# How much of an emitting Rb atom stays behind?

I model one Rb atom in a one-dimensional state-dependent optical lattice. In one internal state it occupies a single well, $|a\rangle$; in the other it hops along an infinite chain of sites $|j\rangle$. A drive couples the well to site 0. I assume one band, the rotating-wave approximation and no loss:

$$H=\varepsilon|a\rangle\langle a|+\Big(g|a\rangle\langle0|-J\sum_j|j\rangle\langle j+1|+\text{h.c.}\Big).$$

Here $g,J>0$, and the detuning $\varepsilon$ is measured from the centre of the band $-2J\cos k$. The atom starts in $|a\rangle$, with survival amplitude $c(t)$. **How do the long-time mean $P$ and beat frequency $f$ of $|c|^2$ respond to $g$, $J$ and $\varepsilon$?**

## Baseline

Eliminating the chain gives $\langle a|(E-H)^{-1}|a\rangle=1/(E-\varepsilon-\Sigma)$, where, outside the band,

$$\Sigma(E)=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\frac{g^2}{E+2J\cos k}=\frac{g^2\operatorname{sgn}E}{\sqrt{E^2-4J^2}}.$$

On each side, $E-\varepsilon-\Sigma$ rises monotonically from $-\infty$ to $+\infty$. Each side therefore holds one bound state $E_\pm$ for any $g$, with weight $Z_\pm=1/[1-\Sigma'(E_\pm)]$.

Inside the band, $\Sigma(E+i0)=-ig^2/s$ with $s=\sqrt{4J^2-E^2}$, so the spectral density is

$$\rho=\frac{g^2s}{\pi[(E-\varepsilon)^2s^2+g^4]}.$$

At small distance $x$ from either edge, $\rho\simeq2\sqrt{Jx}/(\pi g^2)$. Fourier transforming poles and edges gives, as $t\to\infty$,

$$c\simeq\sum_\pm Z_\pm e^{-iE_\pm t/\hbar}+\frac{2}{g^2}\sqrt{\frac{J\hbar^3}{\pi t^3}}\cos\Big(\frac{2Jt}{\hbar}-\frac{3\pi}{4}\Big).$$

The $t^{-3/2}$ term dies out, leaving $P=Z_+^2+Z_-^2$ and $f=(E_+-E_-)/h$.

At $\varepsilon=0$, $E_\pm=\pm E_b$ with $E_b^2(E_b^2-4J^2)=g^4$. Writing $S=\sqrt{4J^4+g^4}$ and $u=2J^2/S$, I find

$$E_b^2=2J^2+S,\qquad Z_\pm=Z=\frac{1-u}{2}.$$

Thus $|c|^2$ approaches $4Z^2\cos^2(E_bt/\hbar)$ and $P=2Z^2$: the decay is fractional.

## Predictions from $\varepsilon=0$

**Stronger drive.** Raising $g$ pushes both bound states away from the band and increases their weight in the well, so I expect $P$ and $f$ to rise. Differentiation gives

$$\frac{\partial\ln P}{\partial\ln g}=4u(1+u),\qquad\frac{\partial\ln f}{\partial\ln g}=1-u.$$

**Both energies scaled.** Multiplying $g$ and $J$ by one factor rescales time: $P$ stays fixed and $f$ gains that factor.

**Faster hopping.** By this scaling, the logarithmic derivatives with respect to $J$ are $-4u(1+u)$ for $P$ and $u$ for $f$. Less population stays, yet it beats faster.

**Detuning.** Positive $\varepsilon$ moves the upper state away from its edge and the lower one toward its edge, so $Z_+$ grows and $Z_-$ shrinks. Since $\Sigma$ is odd, reversing $\varepsilon$ swaps their roles, and first-order changes cancel. Using $dE_\pm/d\varepsilon=Z_\pm$ and $dZ_\pm/d\varepsilon=Z_\pm^3\Sigma''(E_\pm)$, I obtain to second order, with derivatives taken at $E_b$,

$$\frac{\delta P}{P}=(4Z^4\Sigma''^2+Z^3\Sigma''')\varepsilon^2=\frac{E_b^2(E_b^4+4J^2E_b^2+52J^4)}{4S^4}\varepsilon^2,$$

$$\frac{\delta f}{f}=\frac{Z^3\Sigma''}{2E_b}\varepsilon^2=\frac{Z(E_b^2+2J^2)}{4S^2}\varepsilon^2.$$

Both rise for small detuning of either sign.

## Calculation

I assume model values $J/h=$ 100 Hz and $g/h=$ 150 Hz, giving $u=$ 0.664, $P=$ 0.0563 and $f=$ 448 Hz. The table compares the leading-order predictions with recomputed poles and weights, as relative changes in percent.

| Change | $P$, predicted | $P$, recomputed | $f$, predicted | $f$, recomputed |
|---|---|---|---|---|
| $g$ up 5% | +22.1 | +23.1 | +1.68 | +1.74 |
| Both up 5% | 0 | 0 | +5.00 | +5.00 |
| $J$ up 5% | -22.1 | -20.1 | +3.32 | +3.38 |
| $\varepsilon/h=\pm$30 Hz | +13.3 | +13.5 | +0.29 | +0.29 |

Every predicted sign holds, and each single-parameter change moves $P$ relatively more than $f$. The drive sensitivity $4u(1+u)$, here 4.42, falls from 8 as $g/J\to0$ to zero as $g/J\to\infty$, where $P$ saturates at $1/2$.

The drive acts mainly on $P$ when it is weak and mainly on $f$ when it is strong, as the logarithmic derivatives plotted against $g/J$ at $\varepsilon=0$ show. The model value $g/J=$ 1.5 lies on the side where $P$ responds more; the two drive sensitivities cross at $g/J\approx$ 3.4. The sensitivities of $f$ to $g$ and to $J$ always sum to 1, so control of the beat passes from the hopping to the drive as $g/J$ grows.

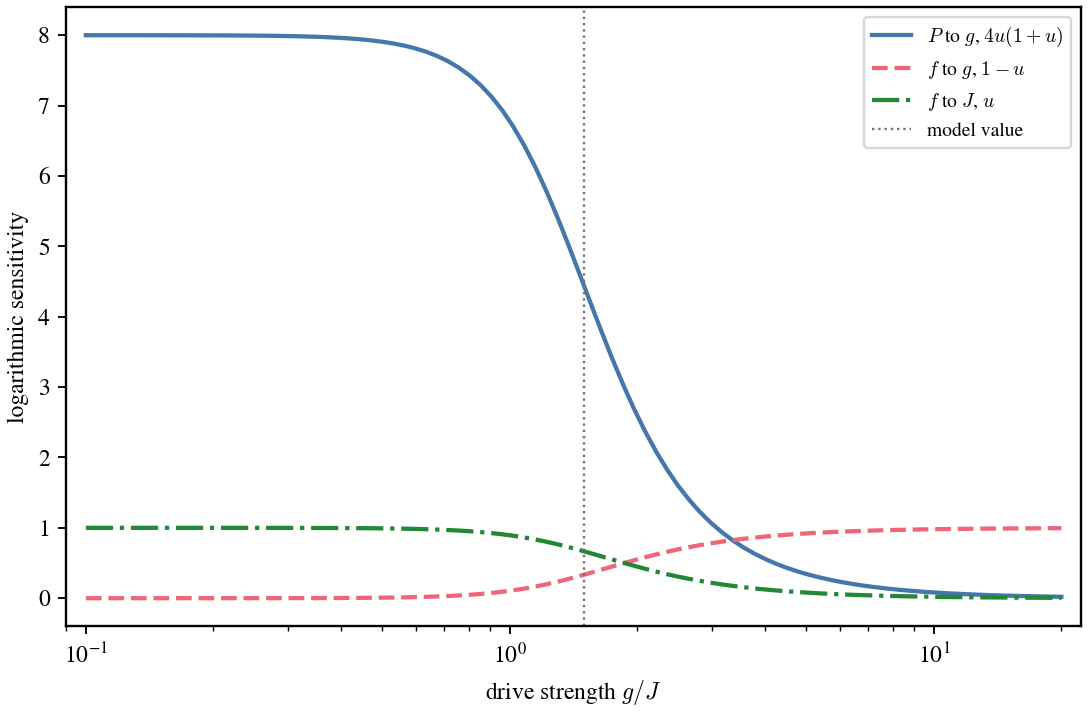

